**Exercise.** An n-type semiconductor, uniformly doped, touches a metal. Forward bias $V$ reduces the bending of its bands until they are flat. The capacitance per area, $C$, is calculated in two ways: with an abrupt edge between the depleted layer and the neutral bulk, and with mobile electrons whose density follows a Boltzmann factor.

A small, slow voltage change adds charge to the semiconductor. Using the permittivity $\varepsilon=1.06\times10^{-6}$ µF/cm, estimate the mean distance $d$ of this added charge from the metal:

1. at flat band, with the mobile electrons included;
2. at the bias where both calculations give the same distance.

On which side of that bias does the abrupt edge place the added charge too far from the metal?

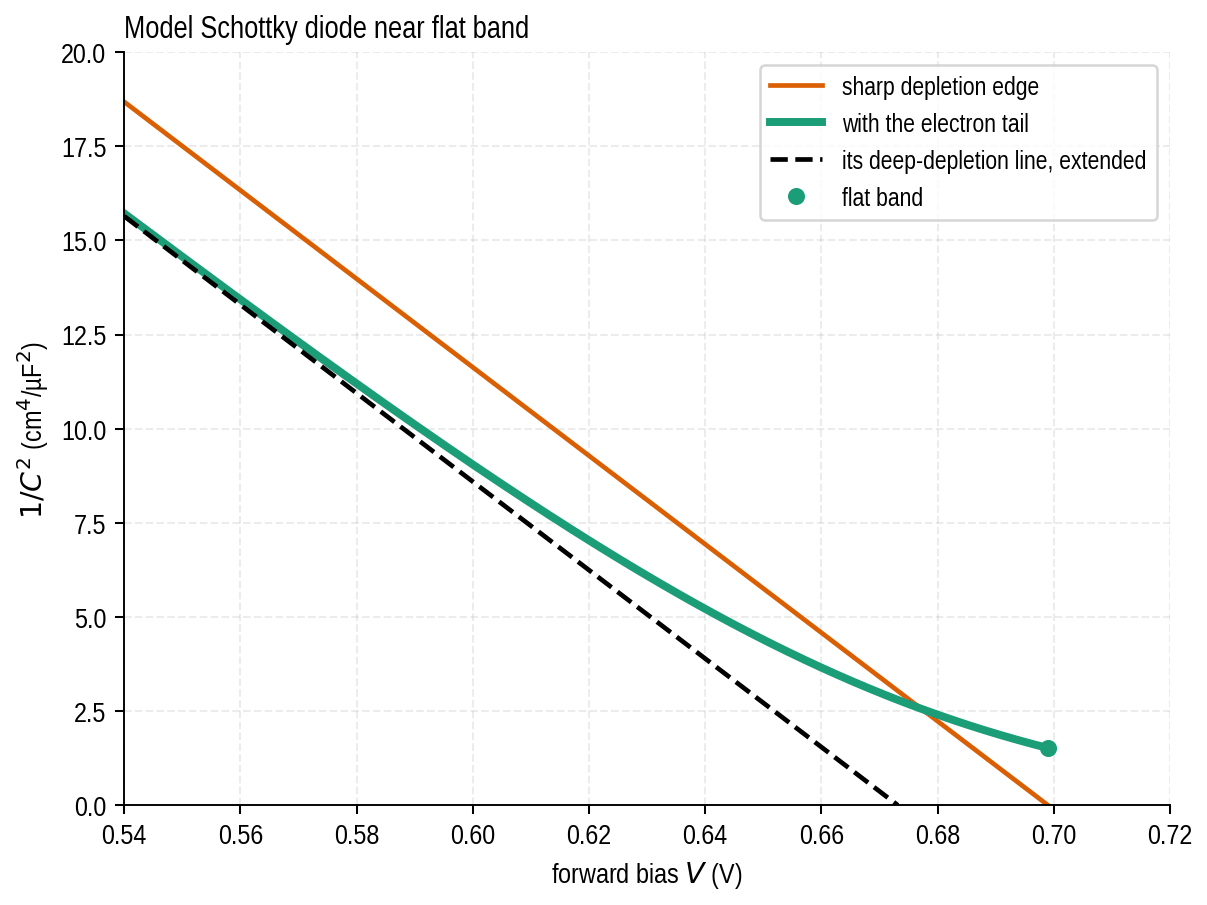

**Solution.** A sheet of added charge $\delta Q$ per area at distance $x$ changes the voltage by $x\,\delta Q/\varepsilon$. Summing over sheets gives a parallel-plate formula for the mean distance:

$$d=\frac{\varepsilon}{C}=\varepsilon\sqrt{\frac{1}{C^2}}.$$

1. The teal dot lies at about 1.5 cm⁴/µF², so

$$d\approx1.06\times10^{-6}\times\sqrt{1.5}\ \text{cm}\approx13\ \text{nm}.$$

The orange line gives zero here, because its depleted layer has vanished. Mobile electrons still need a finite depth to screen the voltage change. Their response decays exponentially into the semiconductor, and its mean depth is the Debye length. The dot therefore measures a screening length.

2. Equal distances mean equal heights. The solid curves cross at about 2.6 cm⁴/µF², which gives $d\approx17$ nm.

To the left of the crossing, orange lies above teal, so the abrupt edge places the charge too far away. Well to the left, mobile electrons blur the edge, which shifts some positive charge from just inside it to just outside. Charge farther from the metal bends the bands more. Since the bias fixes the total bending, the whole blurred edge, where charge is added, must sit closer to the metal. To the right, the order reverses as the finite screening depth takes over.

These distances belong to the model: in a real diode, forward current can disturb the electron distribution and hide the capacitance near flat band.